# Four curves from a decaying plasma: which is which?

When a hydrogen plasma is switched off, its free electrons disappear in two ways. They recombine with positive ions, or they diffuse to the walls. The figure follows a model afterglow, calculated with constant coefficients for both losses. It shows $1/n$, where $n$ is the electron density, so a rising curve means a thinning plasma.

**Task.** Cover the legend. Using shape alone, match the dotted, dash-dotted, solid and dashed curves to these descriptions:

- recombination only
- diffusion only
- both losses together
- a straight line fitted to the "both" curve over the first millisecond, the shaded band

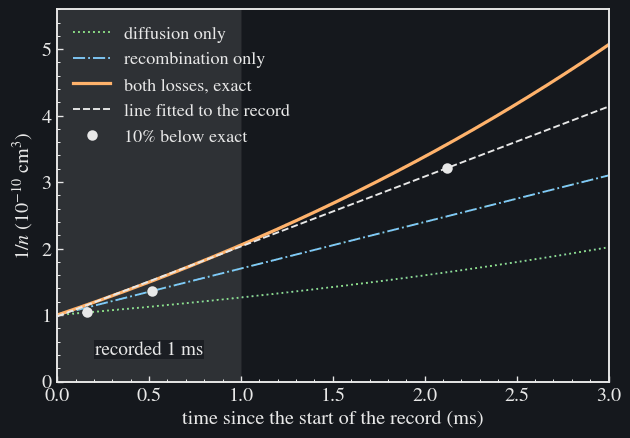

## Line of reasoning

**1. The dotted curve: a fixed fraction is lost.** Diffusion removes the same fraction of the electrons in each equal time step, so $1/n$ is multiplied by the same factor each time. That makes a curve that bends upwards. The dotted curve does so gently, doubling from 1 to 2 in about 3 ms. If it is diffusion alone, the loss frequency is

$$\nu \approx \frac{\ln 2}{3\ \mathrm{ms}} \approx 230\ \mathrm{s^{-1}}.$$

**2. The solid curve: bent, but not exponential.** Could this be the diffusion curve instead? It doubles in about 1 ms. A pure exponential would then pass 4 at 2 ms and 8 at 3 ms, while a straight line would pass 3 and 4. Read the solid curve at those two times: it lies between the two predictions. It is therefore neither loss alone, but both together, and the dotted curve is diffusion only.

**3. The dash-dotted curve: partners run out.** Recombination needs an electron and an ion. With equal densities of both, the loss rate is $\alpha n^2$, where $\alpha$ is the recombination coefficient. Then $1/n$ grows at the constant rate $\alpha$, which gives a straight line.

Two lines are straight, so a second test is needed. Adding diffusion to recombination must lift the curve by at least as much as diffusion alone lifts the dotted one. By 1 ms, that is nearly 0.3 on the vertical axis. Now compare the solid curve with each straight line at the right edge of the band. Only the dash-dotted line leaves enough room below it, so it is recombination only. Its slope gives

$$\alpha \approx \frac{(3.1-1.0)\times10^{-10}\ \mathrm{cm^3}}{3\times10^{-3}\ \mathrm{s}} = 7\times10^{-8}\ \mathrm{cm^3/s}.$$

**4. The dashed line: diffusion in disguise.** This leaves the fit, which hugs the solid curve inside the band and parts from it later. What does its slope measure? With both losses acting,

$$\frac{d(1/n)}{dt}=\alpha+\frac{\nu}{n}.$$

Halfway through the band, the solid curve stands at about $1.5\times10^{-10}\ \mathrm{cm^3}$. Diffusion therefore adds about $230\times1.5\times10^{-10}\approx3.5\times10^{-8}\ \mathrm{cm^3/s}$, and the total is about $1.05\times10^{-7}\ \mathrm{cm^3/s}$. Check this against the rise of the dashed line across the whole plot. The fitted slope is half as large again as $\alpha$: over a short record, diffusion mainly steepens the plot and hardly bends it.

**5. The white dots: how long each simplification lasts.** Each dot marks where its curve has fallen 10% below the solid one. Put the three in order of time. Leaving out recombination fails first, then leaving out diffusion, and both fail within the band. The fitted line survives to more than twice the length of the record, although its slope belongs to neither process. It lasts because it has absorbed the average effect of both losses. A line can thus forecast the density well and still give the wrong recombination coefficient.

**Answer.** Dotted: diffusion only. Dash-dotted: recombination only. Solid: both losses. Dashed: the fit.